# Bicritical and tetracritical points of two coupled order parameters

An order parameter is a quantity that is zero in a symmetric phase and nonzero once the symmetry is broken, such as one component of the polarisation of a ferroelectric film. A system with two order parameters may carry one of them alone or both together. We derive the Landau criterion that decides between these possibilities and apply it to a model memory-oxide film under strain.

## 1. Premises and definitions

1. The state is described by two real order parameters $x$ and $y$, uniform in space. Gradients, domains and fluctuations are left out.
2. The free-energy density $F$ is unchanged under $x\to-x$ and under $y\to-y$ separately, and no field conjugate to $x$ or $y$ is applied. A polynomial $F$ then contains even powers of each variable, and the lowest coupling term is $x^2y^2$.
3. $F$ is measured from the state $x=y=0$ and is the quartic polynomial (1) below. Section 6 adds a sixth-order term where the quartic has no minimum.
4. The coefficients $u_1>0$, $u_2>0$ and $w$ are constants. The coefficients $r_1$ and $r_2$ can be set independently by two control variables, such as temperature and strain, so the phase diagram is a map of the $(r_1,r_2)$ plane.
5. The equilibrium state is the global minimum of $F$. A local minimum of higher free energy is called metastable.

The free-energy density is

$$F=\frac{r_1}{2}x^2+\frac{r_2}{2}y^2+\frac{u_1}{4}x^4+\frac{u_2}{4}y^4+\frac{w}{2}x^2y^2. \tag{1}$$

A positive $w$ raises the free energy of states with both kinds of order, so the two compete. A negative $w$ lowers it, so they cooperate.

We name four phases: the disordered phase D ($x=y=0$), the pure phases X ($x\ne0$, $y=0$) and Y ($x=0$, $y\ne0$), and the mixed phase M ($x\ne0$, $y\ne0$). The mixed phase is one homogeneous state that carries both kinds of order. States related by a change of sign of $x$ or $y$ count as the same phase.

A transition is **continuous** if the equilibrium values of $x^2$ and $y^2$ pass through it without a jump, and **first order** if they jump. A **tetracritical point** is a point where four lines of continuous transitions meet. A **bicritical point** is a point where two lines of continuous transitions meet the end of a first-order line.

## 2. The quartic terms set two thresholds

Since $F$ depends on the squares, put $p=x^2\ge0$ and $q=y^2\ge0$:

$$F=\tfrac12(r_1p+r_2q)+Q(p,q),\qquad Q=\tfrac14\left(u_1p^2+2wpq+u_2q^2\right). \tag{2}$$

Define

$$\bar u=\sqrt{u_1u_2},\qquad k=(u_1/u_2)^{1/4},\qquad \Delta=u_1u_2-w^2,$$

so that $u_1=k^2\bar u$, $u_2=\bar u/k^2$ and $\Delta=(\bar u-w)(\bar u+w)$. Introduce a total amount of order $n$ and an imbalance $m$:

$$n=kp+q/k,\qquad m=kp-q/k.$$

The conditions $p,q\ge0$ become $|m|\le n$, with X at $m=n$ and Y at $m=-n$. Substituting $p=(n+m)/2k$ and $q=k(n-m)/2$ gives $u_1p^2+u_2q^2=\bar u(n^2+m^2)/2$ and $2pq=(n^2-m^2)/2$. Hence

$$Q=\frac{\bar u+w}{8}\,n^2+\frac{\bar u-w}{8}\,m^2. \tag{3}$$

The coefficient of $m^2$ changes sign at $w=\bar u$. Below this threshold the quartic terms favour sharing the order between $x$ and $y$, and above it they favour concentrating it in one of them. The coefficient of $n^2$ changes sign at $w=-\bar u$.

At fixed $n$, $Q$ is linear in $m^2$, so it lies between its values at $m^2=0$ and $m^2=n^2$, which are $(\bar u+w)n^2/8$ and $\bar u n^2/4$. For $w>-\bar u$ both are positive and outgrow the terms of (2) that are linear in $p$ and $q$. Then $F$ rises without bound in every direction, and a global minimum exists. Because $F$ is smooth in $x$ and $y$, that minimum is one of its stationary points.

## 3. Stationary states and their stability

Differentiating (1) gives the conditions

$$\frac{\partial F}{\partial x}=x\,h_1=0,\qquad \frac{\partial F}{\partial y}=y\,h_2=0, \tag{4}$$

where

$$h_1=r_1+u_1p+wq,\qquad h_2=r_2+wp+u_2q.$$

Each product vanishes through one of its two factors, which gives four kinds of solution. Multiplying the first condition by $x$ and the second by $y$ and adding gives $r_1p+r_2q+4Q=0$. At any stationary point, therefore,

$$F=\tfrac14(r_1p+r_2q). \tag{5}$$

**State D** has $p=q=0$ and $F_D=0$.

**State X** has $q=0$ and $h_1=0$. It exists for $r_1<0$, with

$$p=-\frac{r_1}{u_1},\qquad F_X=-\frac{r_1^2}{4u_1}. \tag{6}$$

**State Y** has $p=0$ and $h_2=0$. It exists for $r_2<0$, with

$$q=-\frac{r_2}{u_2},\qquad F_Y=-\frac{r_2^2}{4u_2}. \tag{7}$$

Let $s_1$ be the value of $h_1$ in state Y and $s_2$ the value of $h_2$ in state X:

$$s_1=r_1-\frac{w\,r_2}{u_2},\qquad s_2=r_2-\frac{w\,r_1}{u_1}. \tag{8}$$

**State M** has $h_1=h_2=0$. These are two linear equations in $p$ and $q$ with determinant $\Delta$. For $\Delta\ne0$, Cramer's rule gives

$$p=\frac{wr_2-u_2r_1}{\Delta}=-\frac{u_2s_1}{\Delta},\qquad q=\frac{wr_1-u_1r_2}{\Delta}=-\frac{u_1s_2}{\Delta}. \tag{9}$$

The state exists where both expressions are positive. By (5), its free energy is

$$F_M=-\frac{u_2r_1^2-2wr_1r_2+u_1r_2^2}{4\Delta}.$$

Subtract (6) and use $\Delta/u_1=u_2-w^2/u_1$. The terms in $u_2r_1^2$ cancel and the remainder is a perfect square. The same steps apply to (7), so

$$F_M-F_X=-\frac{u_1s_2^2}{4\Delta},\qquad F_M-F_Y=-\frac{u_2s_1^2}{4\Delta}. \tag{10}$$

The mixed state thus lies below the pure states for $\Delta>0$ and above them for $\Delta<0$.

Local stability follows from the Hessian, the matrix of second derivatives of $F$ with respect to $x$ and $y$:

$$H=\begin{pmatrix}h_1+2u_1p & 2wxy\\ 2wxy & h_2+2u_2q\end{pmatrix}. \tag{11}$$

A stationary point is a local minimum if both eigenvalues of $H$ are positive, and a saddle if they have opposite signs. In D, X and Y the matrix is diagonal, so the eigenvalues can be read off:

| State | Curvature along $x$ | Curvature along $y$ |
|---|---|---|
| D | $r_1$ | $r_2$ |
| X | $-2r_1$ | $s_2$ |
| Y | $s_1$ | $-2r_2$ |

So $s_2$ is the stiffness of phase X against the appearance of $y$, and $s_1$ is the stiffness of phase Y against the appearance of $x$. In M the diagonal entries are positive and

$$\det H=4u_1u_2\,pq-4w^2pq=4\Delta\,pq. \tag{12}$$

The mixed state is a local minimum for $\Delta>0$ and a saddle for $\Delta<0$.

## 4. Weak coupling: the tetracritical point

Let $w^2<u_1u_2$, so that $\Delta>0$. To find the global minimum, expand (2) about any state $(p,q)$. Since $F$ is quadratic in these variables, the expansion ends at second order:

$$F(p+\delta p,\,q+\delta q)-F(p,q)=\tfrac12(h_1\,\delta p+h_2\,\delta q)+Q(\delta p,\delta q). \tag{13}$$

If $p>0$, then $\delta p$ can have either sign, and a minimum requires $h_1=0$. If $p=0$, then $\delta p\ge0$, and a minimum requires $h_1\ge0$. The same holds for $q$ and $h_2$.

These conditions are also sufficient. They make the linear term of (13) non-negative for every allowed displacement. Both coefficients in (3) are positive, so $Q(\delta p,\delta q)>0$ for any nonzero displacement. A state that meets the conditions is therefore the unique global minimum in $p$ and $q$. Applying them to the four states divides the plane as follows:

| Phase | Equilibrium region |
|---|---|
| D | $r_1\ge0$ and $r_2\ge0$ |
| X | $r_1<0$ and $s_2\ge0$ |
| Y | $r_2<0$ and $s_1\ge0$ |
| M | $s_1<0$ and $s_2<0$ |

The boundary between D and X is the half-line $r_1=0$, $r_2>0$, where $p$ in (6) falls to zero. The boundary between D and Y is the half-line $r_2=0$, $r_1>0$, where $q$ in (7) falls to zero. Both transitions are continuous.

The mixed phase is bounded by $s_2=0$ on the side of X and by $s_1=0$ on the side of Y:

$$r_2=\frac{w\,r_1}{u_1}\quad(r_1<0),\qquad r_1=\frac{w\,r_2}{u_2}\quad(r_2<0). \tag{14}$$

On the first of these lines, (9) gives $q=0$. Also $s_1=r_1\Delta/(u_1u_2)$ there, so (9) gives $p=-r_1/u_1$, which is the value (6) in phase X. Neither variable jumps. Exchanging the roles of $x$ and $y$ proves the same for the second line. Four lines of continuous transitions meet at $r_1=r_2=0$, which is a **tetracritical point**.

The sign of $w$ sets the opening of the mixed region. For $w=0$ it is the whole quadrant $r_1,r_2<0$. For $-\bar u<w<0$ it extends beyond that quadrant, so order in $x$ can induce order in $y$ although $r_2$ is positive. For $0<w<\bar u$ it is a wedge inside the quadrant, with edges of slope $r_2/r_1=w/u_1$ and $u_2/w$. As $w\to\bar u$, both slopes tend to $\sqrt{u_2/u_1}$ and the wedge closes.

## 5. Strong competition: the bicritical point

Let $w>\bar u$. A global minimum exists by Section 2, but $\Delta<0$, so by (12) it is not the mixed state. The equilibrium is the lowest of those states among D, X and Y that exist at the given $r_1$ and $r_2$.

For $r_1,r_2\ge0$ this is D. If one coefficient is negative, the corresponding pure state exists and lies below D. The two continuous boundaries of D are thus the same as in Section 4.

If both coefficients are negative, X and Y both exist. By (6) and (7), X is lower when $r_1^2/u_1>r_2^2/u_2$, and Y is lower when the inequality is reversed. Since $r_1$ and $r_2$ have the same sign, the free energies are equal on the half-line

$$\frac{r_1}{r_2}=\sqrt{\frac{u_1}{u_2}},\qquad r_1,r_2<0. \tag{15}$$

Across it, $(p,q)$ jumps from $(-r_1/u_1,\,0)$ to $(0,\,-r_2/u_2)$, so the transition is first order. The jump shrinks to zero at the origin, where the line meets the two continuous boundaries. The origin is a **bicritical point**. The position of the line does not depend on $w$, because the coupling term vanishes in both pure phases.

### Metastability

Write the points of line (15) as $r_1=k\rho$, $r_2=\rho/k$, with $\rho<0$. Then $F_X=F_Y=-\rho^2/4\bar u$, and (8) becomes

$$s_1=k\rho\left(1-\frac{w}{\bar u}\right),\qquad s_2=\frac{\rho}{k}\left(1-\frac{w}{\bar u}\right).$$

Both stiffnesses are positive, so both phases are local minima at the transition. By (9), the saddle M exists there too, and by (10) it lies above them by

$$F_M-F_X=\frac{\rho^2}{4\bar u}\,\frac{w-\bar u}{w+\bar u}. \tag{16}$$

Past the transition, X remains metastable until $s_2$ falls to zero, and in the opposite direction Y remains metastable until $s_1$ does. The lines (14), which bounded the mixed phase at weak coupling, are now the limits of metastability.

### Latent heat

The entropy density, measured from D, is $S=-dF/dT$, where $T$ is the temperature and the second control variable is held fixed. The changes of $x$ and $y$ with $T$ drop out because $F$ is stationary in them, which leaves

$$S=-\frac12\left(p\,\frac{\partial r_1}{\partial T}+q\,\frac{\partial r_2}{\partial T}\right). \tag{17}$$

The heat absorbed per unit volume in going from X to Y on line (15) is $L=T(S_Y-S_X)$.

### The borderline

At $w=\bar u$ the height (16) vanishes. On line (15), equations (2) and (3) then give $F=\rho n/2+\bar u n^2/4$, which is independent of $m$. Every state on the ellipse $kx^2+y^2/k=-\rho/\bar u$ is a minimum, so X can turn into Y at no cost in free energy.

## 6. Strong cooperation: a joint first-order transition

Let $w<-\bar u$. Along $m=0$, (3) gives a negative $Q$ that grows as $n^2$, so (1) falls without bound for any $r_1$ and $r_2$. To obtain an equilibrium state we extend premise 3 by adding a sixth-order term $F_6$. We take it to be a homogeneous cubic polynomial in $p$ and $q$ with constant coefficients, positive for all $p,q\ge0$ except $p=q=0$.

Approach the origin of the phase diagram along a ray $r_1=\lambda c_1$, $r_2=\lambda c_2$, with fixed $c_1,c_2>0$ and decreasing $\lambda>0$. For any state other than D,

$$F=G\,(\lambda-R),\qquad G=\tfrac12(c_1p+c_2q)>0,\qquad R=-\frac{Q+F_6}{G}. \tag{18}$$

The function $R(p,q)$ has four properties:

- It tends to zero as $p,q\to0$, because its numerator is of higher order than $G$.
- It tends to $-\infty$ at large amplitude, where $F_6$ dominates.
- It is negative for the pure states $p=0$ or $q=0$, where $Q$ and $F_6$ are both positive.
- It is positive along $m=0$ at small $n$, where the negative $Q$ outweighs $F_6$.

Consequently $R$ attains a positive maximum $\lambda^*$ at a point with $p>0$ and $q>0$. For $\lambda>\lambda^*$, (18) is positive and D is the equilibrium. At $\lambda=\lambda^*$, the state at that maximum has the same free energy as D. Just below $\lambda^*$, the minimum of $F$ is negative and lies where $R>\lambda$, which excludes the pure states and a neighbourhood of D.

Both order parameters therefore jump from zero together, while $r_1$ and $r_2$ are still positive. This **joint first-order transition** occurs on every such ray and for every $F_6$ of the stated kind. At $r_1=r_2=0$ the minimum of $Q+F_6$ is negative and mixed, so the origin lies inside phase M.

For a closed form, choose $F_6=vn^3/6$ with $v>0$, follow the ray $r_1=k\rho$, $r_2=\rho/k$ with $\rho>0$, and put $\kappa=-(\bar u+w)>0$. The coefficient of $m^2$ in (3) is positive, so the minimum has $m=0$, and

$$F=\frac{\rho}{2}n-\frac{\kappa}{8}n^2+\frac{v}{6}n^3=\frac{\rho-\rho^*}{2}\,n+\frac{v}{6}\,n\,(n-n^*)^2. \tag{19}$$

Matching the powers of $n$ in the two forms requires $vn^*/3=\kappa/8$ and $\rho^*/2=v(n^*)^2/6$, that is,

$$n^*=\frac{3\kappa}{8v},\qquad \rho^*=\frac{3\kappa^2}{64v}. \tag{20}$$

For $\rho>\rho^*$, the second form of (19) is positive for all $n>0$. At $\rho=\rho^*$ it has a second zero at $n^*$, and the order parameters jump to

$$x^2=\frac{n^*}{2k},\qquad y^2=\frac{k\,n^*}{2}. \tag{21}$$

Both jumps vanish as $w$ approaches the threshold $-\bar u$.

## 7. The criterion

Under premises 1 to 5, with the sixth-order term added in the last row, the ratio $w/\sqrt{u_1u_2}$ decides the form of the phase diagram:

| Coupling | The point $r_1=r_2=0$ | Transitions |
|---|---|---|
| $w>\sqrt{u_1u_2}$ | bicritical | first order between X and Y on line (15), with no stable mixed phase |
| $w^2<u_1u_2$ | tetracritical | continuous into a mixed phase on the lines (14) |
| $w<-\sqrt{u_1u_2}$ | inside the mixed phase | joint first order from D to M in the quadrant $r_1,r_2>0$ |

## 8. Illustration: a strained ferroelectric memory-oxide film

Consider a model film whose polarisation has a component $x$ normal to the film and a component $y$ along one in-plane axis. We assume that the third component stays zero, that the film is a single domain, and that the electric field inside it is zero. The substrate imposes a strain $\varepsilon$, counted positive in tension, and all coefficients refer to fixed strain. We take

$$r_1=\alpha(T-T_0)+\gamma\varepsilon,\qquad r_2=\alpha(T-T_0)-\gamma\varepsilon, \tag{22}$$

with $\alpha,\gamma>0$. Compression then favours the normal component and tension the in-plane one. The origin of the phase diagram is at $T=T_0$, $\varepsilon=0$.

All values in the following table are assumed, and the results belong to this model.

| Parameter | Assumed value |
|---|---|
| $\alpha$ | 10⁶ J m/(C² K) |
| $T_0$ | 600 K |
| $\gamma$ | 2 × 10¹⁰ J m/C² |
| $u_1$ | 4 × 10⁹ J m⁵/C⁴ |
| $u_2$ | 9 × 10⁹ J m⁵/C⁴ |

The threshold coupling is $\bar u$ = 6.00 × 10⁹ J m⁵/C⁴.

For $T<T_0$ put $\theta=\alpha(T_0-T)$, and let $w>0$. Inserting (22) into (8) shows that $s_2$ falls with strain and $s_1$ rises with it. Phase X is locally stable below the strain $\varepsilon_X$ at which $s_2=0$, and phase Y above the strain $\varepsilon_Y$ at which $s_1=0$. Line (15) gives the strain $\varepsilon_c$ at which $F_X=F_Y$. Solving the three linear equations gives

$$\varepsilon_X=\frac{\theta}{\gamma}\,\frac{w-u_1}{w+u_1},\qquad \varepsilon_Y=\frac{\theta}{\gamma}\,\frac{u_2-w}{u_2+w},\qquad \varepsilon_c=\frac{\theta}{\gamma}\,\frac{1-k^2}{1+k^2}. \tag{23}$$

Each is smaller in magnitude than $\theta/\gamma$, so $r_1$ and $r_2$ are negative at all three, as (14) and (15) require. The difference

$$\varepsilon_Y-\varepsilon_X=\frac{2\theta}{\gamma}\,\frac{\Delta}{(u_1+w)(u_2+w)}$$

has the sign of $\Delta$. The stability ranges of X and Y either leave a gap, which the mixed phase fills, or overlap.

**Weak coupling.** Assume $w$ = 3 × 10⁹ J m⁵/C⁴, so that $w/\bar u$ = 0.50 and the diagram is tetracritical. At $T$ = 300 K the polarisation is normal to the film below $\varepsilon_X$ = −0.214 % and lies in the plane above $\varepsilon_Y$ = 0.750 %. Between these strains it rotates continuously. At $\varepsilon_c$ = 0.300 %, equation (9) gives $|x|$ = 0.200 C/m² and $|y|$ = 0.163 C/m², a tilt of 39.2° from the normal.

**Strong competition.** Assume instead $w$ = 1.2 × 10¹⁰ J m⁵/C⁴, so that $w/\bar u$ = 2.0 and the diagram is bicritical. At the same temperature the equilibrium polarisation switches at $\varepsilon_c$ from 0.245 C/m² along the normal to 0.200 C/m² in the plane. The saddle (16) lies 1.20 J/cm³ above the two minima. By (17), the latent heat is $L=T\alpha(p_X-q_Y)/2$ = 3 J/cm³, with $p_X$ from (6) and $q_Y$ from (7). If the film stays in each local minimum until that minimum disappears, it switches to Y at 0.750 % on rising strain and back to X at −0.214 % on falling strain.

How does the continuous rotation turn into an abrupt switch as the coupling grows? The plot shows the three strains (23) against $w/\bar u$ at $T$ = 300 K, with the other parameters as in the table: for $w<\bar u$ the mixed phase fills the gap between $\varepsilon_X$ and $\varepsilon_Y$, which closes at $w=\bar u$ and $\varepsilon_c$ = 0.300 %. Beyond this crossing the equilibrium transition is first order and stays at $\varepsilon_c$, while $\varepsilon_X$ and $\varepsilon_Y$ become the limits of metastability and enclose a widening range in which both X and Y are local minima.

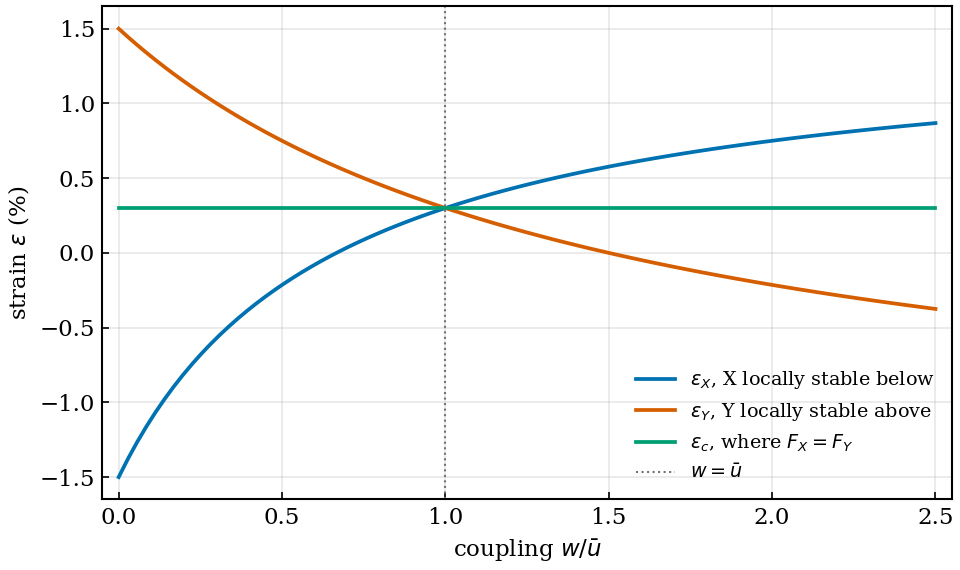

**Strong cooperation.** Finally assume $w$ = -1.2 × 10¹⁰ J m⁵/C⁴, so that $w/\bar u$ = −2.0, and add the term $vn^3/6$ with an assumed $v$ = 4 × 10¹⁰ J m⁹/C⁶. Setting $r_1=k\rho^*$ and $r_2=\rho^*/k$ in (22) locates the transition (20) at

$$T^*=T_0+\frac{\rho^*}{2\alpha}\left(k+\frac1k\right),\qquad \varepsilon^*=\frac{\rho^*}{2\gamma}\left(k-\frac1k\right).$$

A film held at $\varepsilon^*$ = −0.0431 % and cooled in equilibrium therefore orders at $T^*$ = 643.1 K, which is 43.1 K above $T_0$. By (21), the two components jump together from zero to $|x|$ = 0.186 C/m² and $|y|$ = 0.152 C/m².